JUMP COUNT IN A THERMAL SPIKE (VINEYARD)

STATEMENT

An ion deposits heat suddenly along a straight line or at a point in a solid. The hot region spreads and cools, and while it is hot, atoms make thermally activated jumps. The total number of jumps, summed over all space and all later time, has a closed form.

Line source, energy q per length:

η = A q² / (8π K C Θ²) jumps per length. (1)

Point source, energy Q:

N = κ A Q^(5/3) / (K C^(2/3) Θ^(5/3)) jumps, with κ = √(3/5) Γ(5/3) / (10π) = 0.0223. (2)

Symbols: K is the thermal conductivity, C the heat capacity per volume, A the prefactor of the jump rate per volume, and Θ = W/k_B the activation energy W expressed as a temperature. With W written out, (1) reads η = A k_B² q² / (8π K C W²).

PREMISES

P1. The medium is uniform and isotropic, and K and C are constants. Heat moves by conduction alone: C ∂T/∂t = K ∇²T.

P2. T is the absolute temperature. It is zero everywhere before the source acts at t = 0.

P3. The jump rate per volume follows the local temperature at each instant: A exp(−Θ/T), with A and Θ constant.

P4. For the point source the medium is unbounded. For the line source it is either unbounded or a layer pierced at right angles by the line, with thermally insulated faces. A temperature that does not vary with depth sends no heat through such faces, so the same solution serves both cases.

With a uniform background T_b > 0 and a source that only adds heat, the rate per volume would never fall below A exp(−Θ/T_b), and its integral over unlimited space and time would diverge.

For a bilayer, P1 means that both layers are given the same K and C and that their interface offers no thermal resistance.

PROOF, STEP 1: THE TEMPERATURE FIELDS

Let d = 2 for the line source, with r the distance from the line, and d = 3 for the point source, with r the distance from the point. Put a = (C/K)/4 and try

T = B t^(−d/2) exp(−a r²/t), with B constant.

The time derivative is

∂T/∂t = T [−d/(2t) + a r²/t²].

For a function of r alone, ∇²T = ∂²T/∂r² + ((d − 1)/r) ∂T/∂r. Since ∂T/∂r = −(2ar/t) T,

∇²T = T [−2a/t + 4a²r²/t² − 2a(d − 1)/t] = T [−2ad/t + 4a²r²/t²].

Multiplying by K/C = 1/(4a) reproduces ∂T/∂t, so the heat equation holds for t > 0.

The constant B follows from the deposited energy. The Gaussian integral of exp(−a r²/t) over d dimensions is (πt/a)^(d/2) = (4πKt/C)^(d/2). Setting C ∫T dV equal to q or Q gives

line: T = q/(4πKt) · exp(−C r²/(4Kt)), (3)

point: T = (Q/C) (C/(4πKt))^(3/2) · exp(−C r²/(4Kt)). (4)

As t → 0 the width of the Gaussian shrinks to zero while its energy stays fixed. The fields therefore describe sudden sources concentrated at r = 0.

PROOF, STEP 2: THE LINE SOURCE

The count per length is

η = ∫₀^∞ dt ∫₀^∞ 2πr dr A exp(−Θ/T).

Replace r by s = C r²/(4Kt) at fixed t. Then 2πr dr = (4πKt/C) ds, and (3) gives

Θ/T = b t e^s, with b = 4πKΘ/q.

Hence

η = (4πKA/C) ∫₀^∞ ds ∫₀^∞ dt t exp(−b t e^s).

The integrand is nowhere negative, so Tonelli's theorem permits the time integral to be done first. From ∫₀^∞ t e^(−pt) dt = 1/p² with p = b e^s,

η = (4πKA/C) (1/b²) ∫₀^∞ e^(−2s) ds = 2πKA/(C b²).

Inserting b = 4πKΘ/q gives η = A q²/(8πKCΘ²), which is (1).

PROOF, STEP 3: THE POINT SOURCE

With the same s, r = (4Kt/C)^(1/2) s^(1/2), so

4πr² dr = 2π (4Kt/C)^(3/2) s^(1/2) ds.

Equation (4) gives

Θ/T = g t^(3/2) e^s, with g = (ΘC/Q) (4πK/C)^(3/2).

The count is therefore

N = 2πA a^(−3/2) ∫₀^∞ ds s^(1/2) ∫₀^∞ dt t^(3/2) exp(−g t^(3/2) e^s), with a = (C/K)/4 as in Step 1.

For the time integral put p = g e^s and v = p t^(3/2). Then t = (v/p)^(2/3) and dt = (2/3) p^(−2/3) v^(−1/3) dv, so

∫₀^∞ t^(3/2) exp(−p t^(3/2)) dt = (2/3) p^(−5/3) ∫₀^∞ v^(2/3) e^(−v) dv = (2/3) Γ(5/3) p^(−5/3).

The factor p^(−5/3) contributes e^(−5s/3), and the remaining integral is

∫₀^∞ s^(1/2) e^(−5s/3) ds = Γ(3/2) (3/5)^(3/2) = (√π/2) (3/5)^(3/2).

Collecting the factors,

N = A (2/3) Γ(5/3) (3/5)^(3/2) (4πK/C)^(3/2) g^(−5/3).

Since g^(−5/3) = (Q/(ΘC))^(5/3) (4πK/C)^(−5/2), the two powers of 4πK/C combine to C/(4πK). Together with C^(−5/3) this leaves C^(−2/3)/(4πK). The numerical factor is

(2/3) (3/5)^(3/2) Γ(5/3)/(4π) = √(3/5) Γ(5/3)/(10π) = κ,

which proves (2).

CONSEQUENCE 1: CONCENTRATED HEAT GIVES MORE JUMPS

Divide Q equally among m point spikes, each isolated from the others and each starting from T = 0. Their total count is m (1/m)^(5/3) = m^(−2/3) times that of the single spike. For a line source divided into m isolated parallel lines, the factor is m (1/m)² = 1/m.

CONSEQUENCE 2: WHERE AND WHEN THE JUMPS OCCUR

For the line source, averages over all jumps follow from the integral of Step 2 with an extra factor in the integrand.

For the mean time the factor is t. The integral over t becomes 2/(b³e^(3s)), and integration over s gives 2/(3b³). Division by the unweighted value 1/(2b²) yields

⟨t⟩ = (2/(3b³)) · 2b² = q/(3πKΘ). (5)

For the mean square distance from the line the factor is r² = ts/a, with a from Step 1. The time integral again gives 2/(b³e^(3s)), and ∫₀^∞ s e^(−3s) ds = 1/9. Thus

⟨r²⟩ = (1/a) · (2/(9b³)) · 2b² = 4q/(9πCΘ). (6)

The conductivity cancels from (6): at fixed q, C and Θ, a better conductor shortens the spike without changing the root-mean-square radius of the jump region.

CONSEQUENCE 3: AT WHICH TEMPERATURES THE JUMPS OCCUR

Let G(T₁) be the area hotter than T₁ around the line, integrated over time. By (3), the hot area exists for t < t₁ = q/(4πKT₁) and equals (4πKt/C) ln(t₁/t). Since ∫₀^(t₁) t ln(t₁/t) dt = t₁²/4,

G(T₁) = πK t₁²/C = q²/(16πKC T₁²).

The share belonging to temperatures between T and T + dT is −G′(T) dT = q² dT/(8πKC T³). Weighting it with the jump rate and substituting u = Θ/T gives

η = A q²/(8πKCΘ²) ∫₀^∞ u e^(−u) du.

The last integral is 1, so this is a second proof of (1). It also shows that u is distributed over the jumps with density u e^(−u). The fraction of jumps made at temperatures above T₁ is

f(T₁) = 1 − (1 + Θ/T₁) exp(−Θ/T₁). (7)

A fraction 1 − 2/e = 0.264 occurs above Θ, and half of all jumps occur above 0.596 Θ. Premises P1 and P3 are therefore used at temperatures comparable with Θ.

T₁/Θ runs along the horizontal axis of the figure, and the curve shows the fraction f(T₁) from (7), which in this variable is the same for all q, K, C and Θ. The fraction stays close to 1 at low T₁, passes one half at the marked value 0.596, and then falls off slowly: a share of 0.090 of the jumps still occurs above 2Θ.

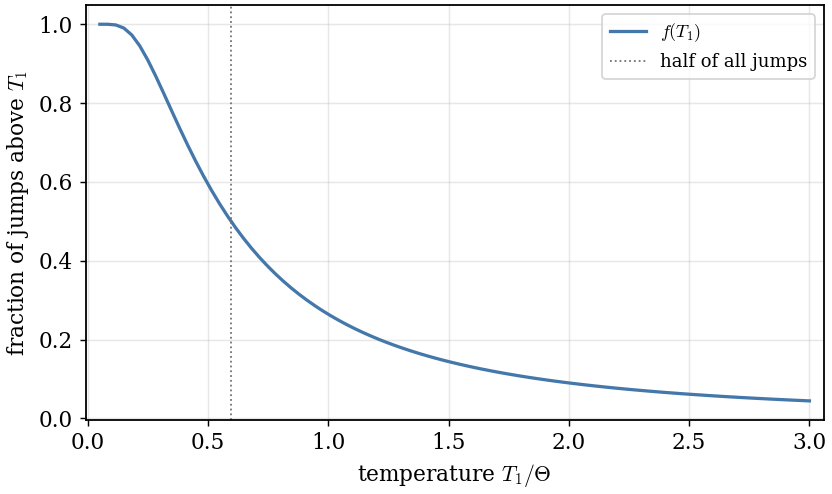

CONSEQUENCE 4: MIXING BY MANY TRACKS

Let Φ parallel tracks per area pierce a layer at random positions, each starting after the layer has returned to T = 0. Let the layer contain n atoms per volume, and let this density stay uniform. Each atom attempts jumps at the rate ν, so A = nν.

An area S receives SΦη jumps per unit depth and contains nS atoms per unit depth. The mean number of jumps per atom is

M = Φη/n = Φν q²/(8πKCΘ²). (8)

Let every jump have length ℓ and a direction that is isotropic and independent of the atom's earlier history. By symmetry, the mean square of its component along the depth is ℓ²/3. Cross terms between different jumps average to zero, because the later jump has zero mean whatever went before. If the outer faces are so far away that they do not affect the jumps of the atoms considered, the root-mean-square displacement along the depth is

σ = ℓ √(M/3) = (ℓq/Θ) √(Φν/(24πKC)). (9)

Thus σ grows in proportion to q and to the square root of the fluence Φ.

NUMERICAL ILLUSTRATION: A MODEL Pt-Si BILAYER

A platinum film on silicon is represented by one uniform medium, pierced by ion tracks at right angles to the interface. All parameters of this medium are assumed:

- atomic density n = 5 × 10²² cm⁻³
- thermal conductivity K = 10 W/(m K)
- activation energy W = 1 eV
- attempt rate ν = 10¹³ s⁻¹
- jump length ℓ = 0.25 nm
- deposited heat q = 3000 eV/nm

The heat capacity is taken from classical equipartition for harmonic atoms, C = 3nk_B = 2.07 × 10⁶ J/(m³ K). The activation temperature is Θ = W/k_B = 1.16 × 10⁴ K, and the rate prefactor is A = nν = 5.00 × 10³⁵ cm⁻³ s⁻¹.

Equation (1) then gives

η = 1650 jumps per nanometre of track.

By (5) and (6), the mean time of a jump is 0.439 ps after the ion's passage, and the root-mean-square distance from the track is 1.68 nm. By (7), half of the jumps occur above 6910 K, so the model applies its constant K, C and W at such temperatures.

For a fluence Φ = 10¹⁵ cm⁻², equation (8) gives M = 330 jumps per atom. Equation (9) converts this into a root-mean-square displacement across the interface of

σ = 2.62 nm.

This is the mixing length of the model bilayer. Doubling q at the same fluence would double it, while doubling K would divide it by √2.